\section{Electron--phonon coupling from the cooling of a hot Fermi distribution}

\subsection{Problem}

A gold film of thickness $d=20$~nm is held at $T_0=300$~K. At $t=0$ a pump pulse deposits an absorbed fluence $\Phi_{\rm abs}=0.20\pm0.01$~mJ/cm$^2$ uniformly through its depth. Time-resolved photoemission with a photon energy of 6.2~eV then gives the electron temperatures $T_i$ at the delays $t_i$ in the first two columns of Table~\ref{tab:data}. All these readings are made for the exercise and rounded. Each $T_i$ carries an independent standard error $\sigma_T=15$~K, and $d$, $t_i$ and $T_0$ are taken without error. The quantities sought are the Sommerfeld coefficient $\gamma$ per volume, the coupling moment $\lambda\langle\omega^2\rangle$ and their standard errors.

\begin{table}[h]
\caption{Delays and electron temperatures, with the transformed reading $\Theta_i$ and the weight $w_i$ defined in Eqs.~\eqref{eq:theta} and \eqref{eq:weight}.}
\label{tab:data}
\begin{tabular}{cccc}
$t_i$ (ps) & $T_i$ (K) & $\Theta_i$ (K) & $w_i$ \\
\hline
0.5 & 1650 & 2101 & 0.669 \\
1.0 & 1460 & 1866 & 0.631 \\
1.5 & 1320 & 1687 & 0.597 \\
2.0 & 1180 & 1503 & 0.556 \\
2.5 & 1010 & 1268 & 0.494 \\
3.0 & 890 & 1093 & 0.439 \\
\end{tabular}
\end{table}

The temperatures come from fits of a Fermi function to the photoemission edge, with the density of states and the matrix elements taken as constant across the observed window. For a (111) surface the compiled work function is 5.33~eV (Patra 2017). The window therefore reaches 0.870~eV below the Fermi level. At the highest reading the probability of an empty state at that depth is 0.22\%, so the window contains the thermal step.

\subsection{Cooling law}

The electrons have a Fermi distribution $f$ at temperature $T_e$ from $t=0$ on, and the phonons a Bose distribution $n(\Omega,T_L)$ at temperature $T_L$. The density of states $N_F$, per energy and volume and for both spins, is constant over the thermal range. Heat flow out of the film is left out, and the lattice is treated as a bath with $T_L=T_0$.

Let $M_{kk'}$ be the electron--phonon matrix element without its occupation factors. The Eliashberg function $\alpha^2F$ is defined for one spin in a volume $V$ by
\begin{equation}
\sum_{kk'}|M_{kk'}|^2\,\delta(\varepsilon-\varepsilon_k)\,\delta(\varepsilon'-\varepsilon_{k'})\,\delta(\Omega-\omega_{k-k'})=\tfrac12\hbar V N_F\,\alpha^2F(\Omega),
\label{eq:a2f}
\end{equation}
where the sum includes the phonon branches and the right side is taken as independent of $\varepsilon$ and $\varepsilon'$ near the Fermi level. The moments are
\begin{equation}
\lambda=2\int_0^\infty\frac{\alpha^2F(\Omega)}{\Omega}\,d\Omega,\qquad
\lambda\langle\omega^2\rangle=2\int_0^\infty\alpha^2F(\Omega)\,\Omega\,d\Omega .
\label{eq:moments}
\end{equation}

Emission and absorption of a phonon involve the integrals
\begin{align}
\int f(\varepsilon)\,[1-f(\varepsilon-\hbar\Omega)]\,d\varepsilon&=\hbar\Omega\,n(\Omega,T_e),\\
\int f(\varepsilon)\,[1-f(\varepsilon+\hbar\Omega)]\,d\varepsilon&=\hbar\Omega\,[n(\Omega,T_e)+1].
\end{align}
Multiplying the first by $n(\Omega,T_L)+1$ and the second by $n(\Omega,T_L)$, and subtracting, leaves $\hbar\Omega\,[n(\Omega,T_e)-n(\Omega,T_L)]$. Fermi's golden rule, summed over both spins, then gives the power per volume passed to the lattice,
\begin{equation}
P=2\pi N_F\hbar^2\int_0^\infty\alpha^2F(\Omega)\,\Omega^2\,[n(\Omega,T_e)-n(\Omega,T_L)]\,d\Omega .
\label{eq:power}
\end{equation}

To bring out the high-temperature form, set $\tau=k_BT/\hbar\Omega$ and $z=1/(2\tau)$. Then $dn/d\tau=z^2/\sinh^2z$. The product $\sinh z/z=\prod_{m\ge1}[1+z^2/(m\pi)^2]$ lies between 1 and $e^{z^2/6}$, so that $1-z^2/3\le dn/d\tau\le1$. Integration from $T_L$ to $T_e>T_L$ gives
\begin{equation}
n(\Omega,T_e)-n(\Omega,T_L)=r\,\frac{k_B(T_e-T_L)}{\hbar\Omega},\qquad
1-\frac{(\hbar\Omega)^2}{12k_B^2T_eT_L}\le r\le1 .
\label{eq:bound}
\end{equation}
When both thermal energies lie well above the phonon energies, $r$ is replaced by 1, and Eq.~\eqref{eq:power} becomes
\begin{equation}
P=G(T_e-T_L),\qquad G=\pi\hbar k_BN_F\,\lambda\langle\omega^2\rangle .
\label{eq:G}
\end{equation}

The thermal energy per volume of the electrons is $\gamma T_e^2/2$ with $\gamma=\pi^2k_B^2N_F/3$. Setting $\gamma T_e\,dT_e/dt=-P$ cancels $N_F$ and yields Allen's cooling rate,
\begin{equation}
\frac{dT_e}{dt}=-a\,\frac{T_e-T_L}{T_e},\qquad
a=\frac{3\hbar\,\lambda\langle\omega^2\rangle}{\pi k_B}=\frac{G}{\gamma}.
\label{eq:allen}
\end{equation}
With $u=\Phi_{\rm abs}/d$ the absorbed energy per volume, energy balance at $t=0$ fixes the starting temperature,
\begin{equation}
T_{\max}=\sqrt{T_0^2+2u/\gamma}.
\label{eq:tmax}
\end{equation}
For $T_e\gg T_L$ the rate tends to $-a$ and the decay is linear in time.

\subsection{A straight line through the data}

Separating the variables in Eq.~\eqref{eq:allen} gives a linear relation at any $T_e>T_L$,
\begin{equation}
\Theta(T_e)=b-at,\qquad
\Theta(T)=T+T_L\ln\frac{T-T_L}{T_L},\qquad b=\Theta(T_{\max}).
\label{eq:theta}
\end{equation}
The slope contains the coupling alone, and the intercept gives $T_{\max}$ and hence $\gamma$.

Since $d\Theta/dT=T/(T-T_L)$, an error $\delta T_i$ becomes $\delta\Theta_i=\delta T_i/\sqrt{w_i}$ to first order, with
\begin{equation}
w_i=\left(\frac{T_i-T_L}{T_i}\right)^2 .
\label{eq:weight}
\end{equation}
The $w_i$ are therefore the least-squares weights. They are evaluated at the readings and then held fixed. With $W=\sum w_i$, $\bar t=\sum w_it_i/W$, $\bar\Theta=\sum w_i\Theta_i/W$ and $D=\sum w_i(t_i-\bar t)^2$, the minimum of $\sum w_i(\Theta_i-b+at_i)^2$ lies at
\begin{equation}
a=-\frac1D\sum_iw_i(t_i-\bar t)\,\Theta_i,\qquad b=\bar\Theta+a\bar t .
\label{eq:fit}
\end{equation}

The table gives $a=401$~K/ps and $b=2289$~K. The sum of squared residuals in units of their standard errors is 3.3, which is below the four degrees of freedom left by six readings and two parameters. Solving $\Theta(T_{\max})=b$ numerically gives $T_{\max}=1805$~K.

The two model parameters follow from Eqs.~\eqref{eq:allen} and \eqref{eq:tmax}:
\begin{equation}
\hbar^2\lambda\langle\omega^2\rangle=\frac{\pi\hbar k_Ba}{3},\qquad
\gamma=\frac{2u}{T_{\max}^2-T_0^2}.
\label{eq:invert}
\end{equation}
With $u=100$~J/cm$^3$ they are 23.8~meV$^2$ and 63.1~J/(m$^3$\,K$^2$).

Equating the initial slope of $T_e(t)$ itself to $-a$ would make $a$ too small by the fraction $T_L/T_{\max}$, here 16.6\%. The transformation to $\Theta$ removes this bias.

How does the transformation turn the cooling curve into a straight line? The plot shows the readings $T_i$ and the transformed readings $\Theta_i$ against delay, with the fitted $T_e(t)$ and $\Theta=b-at$ for $a=401$~K/ps, $b=2289$~K and $T_L=300$~K. The $T_e$ curve starts less steeply than the line and flattens as the electrons cool, while $\Theta$ keeps the slope $-a$ throughout.

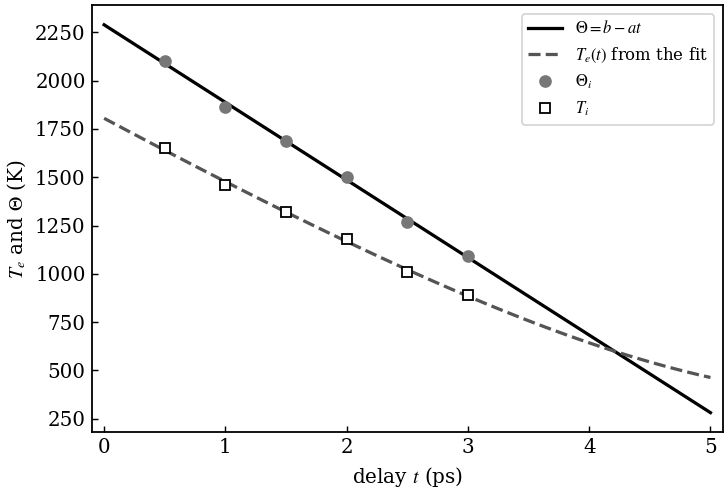

\subsection{How the errors carry through}

The errors of $\bar\Theta$ and $a$ are uncorrelated, because $\sum w_i(t_i-\bar t)=0$. Equation~\eqref{eq:fit} therefore gives
\begin{equation}
\sigma_a^2=\frac{\sigma_T^2}{D},\qquad
\sigma_b^2=\sigma_T^2\left(\frac1W+\frac{\bar t^2}{D}\right),\qquad
\operatorname{cov}(a,b)=\frac{\sigma_T^2\,\bar t}{D}.
\label{eq:cov}
\end{equation}
The relative error of $\lambda\langle\omega^2\rangle$ equals that of $a$. The fluence does not enter it.

For $\gamma$, the intercept acts through $\delta T_{\max}=(1-T_L/T_{\max})\,\delta b$. Inserting this into the logarithmic differential of Eq.~\eqref{eq:invert} with $T_L=T_0$ cancels the factor $T_{\max}-T_0$ and leaves
\begin{equation}
\frac{\delta\gamma}{\gamma}=\frac{\delta u}{u}-\frac{2\,\delta b}{T_{\max}+T_0}.
\label{eq:dgamma}
\end{equation}
The fluence error is independent of the temperature errors, so the two terms add in quadrature.

The coupling constant $G=a\gamma$ contains both fitted numbers, and their covariance has to be kept:
\begin{equation}
\left(\frac{\sigma_G}{G}\right)^2=\left(\frac{\sigma_u}{u}\right)^2+\frac{\sigma_a^2}{a^2}+\frac{4\sigma_b^2}{(T_{\max}+T_0)^2}-\frac{4\operatorname{cov}(a,b)}{a\,(T_{\max}+T_0)} .
\label{eq:sG}
\end{equation}
The last term is negative because a steeper line through the same readings has a higher intercept, which implies a smaller $\gamma$. The temperature readings contribute 1.2\% to the error of $G$, less than the 2.4\% they contribute to $a$. The fluence contributes 5.0\% and is the larger source for $G$. Table~\ref{tab:results} collects the results.

\begin{table}[h]
\caption{Parameters inferred from the readings, with standard errors from Eqs.~\eqref{eq:cov}--\eqref{eq:sG}.}
\label{tab:results}
\begin{tabular}{lccl}
Quantity & Value & Standard error & Unit \\
\hline
$a$ & 401 & 9.7 & K/ps \\
$T_{\max}$ & 1805 & 15 & K \\
$\hbar^2\lambda\langle\omega^2\rangle$ & 23.8 & 0.58 & meV$^2$ \\
$\gamma$ & 63.1 & 3.3 & J/(m$^3$\,K$^2$) \\
$G$ & 25.3 & 1.3 & mJ/(cm$^3$\,K\,ps) \\
\end{tabular}
\end{table}

\subsection{Errors from the premises}

The assigned lattice temperature enters every $\Theta_i$. At fixed readings and weights,
\begin{equation}
\frac{\partial\Theta_i}{\partial T_L}=\ln\frac{T_i-T_L}{T_L}-\frac{T_i}{T_i-T_L},\qquad
\frac{\partial a}{\partial T_L}=-\frac1D\sum_iw_i(t_i-\bar t)\,\frac{\partial\Theta_i}{\partial T_L}.
\label{eq:TL}
\end{equation}
For the present data the second derivative in Eq.~\eqref{eq:TL}, that of $a$, is positive. To first order, assigning a constant $T_L$ higher by an assumed 10~K raises the inferred $a$ by 4.4~K/ps.

The replacement of $r$ by 1 has a one-sided effect. Let the phonon spectrum end at an assumed energy of 20~meV, and let $T_e$ stay above an assumed floor of 800~K, which lies below all the readings. Equation~\eqref{eq:bound} then confines $r$ to the range from $1-\epsilon$ to 1, with $\epsilon=1.9\%$. The fitted slope is a mean of the chord slopes $(\Theta_i-\Theta_j)/(t_i-t_j)$ with the positive weights $w_iw_j(t_i-t_j)^2$. For noise-free data the inferred $\lambda\langle\omega^2\rangle$ is therefore too low by at most the fraction $\epsilon$.

\subsection{Coupling strength and cooling time}

The cooling curve determines the product $\lambda\langle\omega^2\rangle$, and a separate value of $\langle\omega^2\rangle$ is needed to obtain $\lambda$. With an assumed root-mean-square phonon energy $\hbar\langle\omega^2\rangle^{1/2}=12$~meV the model has $\lambda=0.17$. This is less than 1, the sense in which the coupling is called weak here.

The time in which the excess $T_e-T_L$ falls to half its starting value follows from Eq.~\eqref{eq:theta},
\begin{equation}
t_{1/2}=\frac1a\left(\frac{T_{\max}-T_L}{2}+T_L\ln2\right),
\label{eq:half}
\end{equation}
and equals 2.39 ps for the inferred parameters. It increases with $T_{\max}$, so at fixed $\gamma$ and $T_0$ a larger absorbed fluence lengthens the decay although the coupling is unchanged.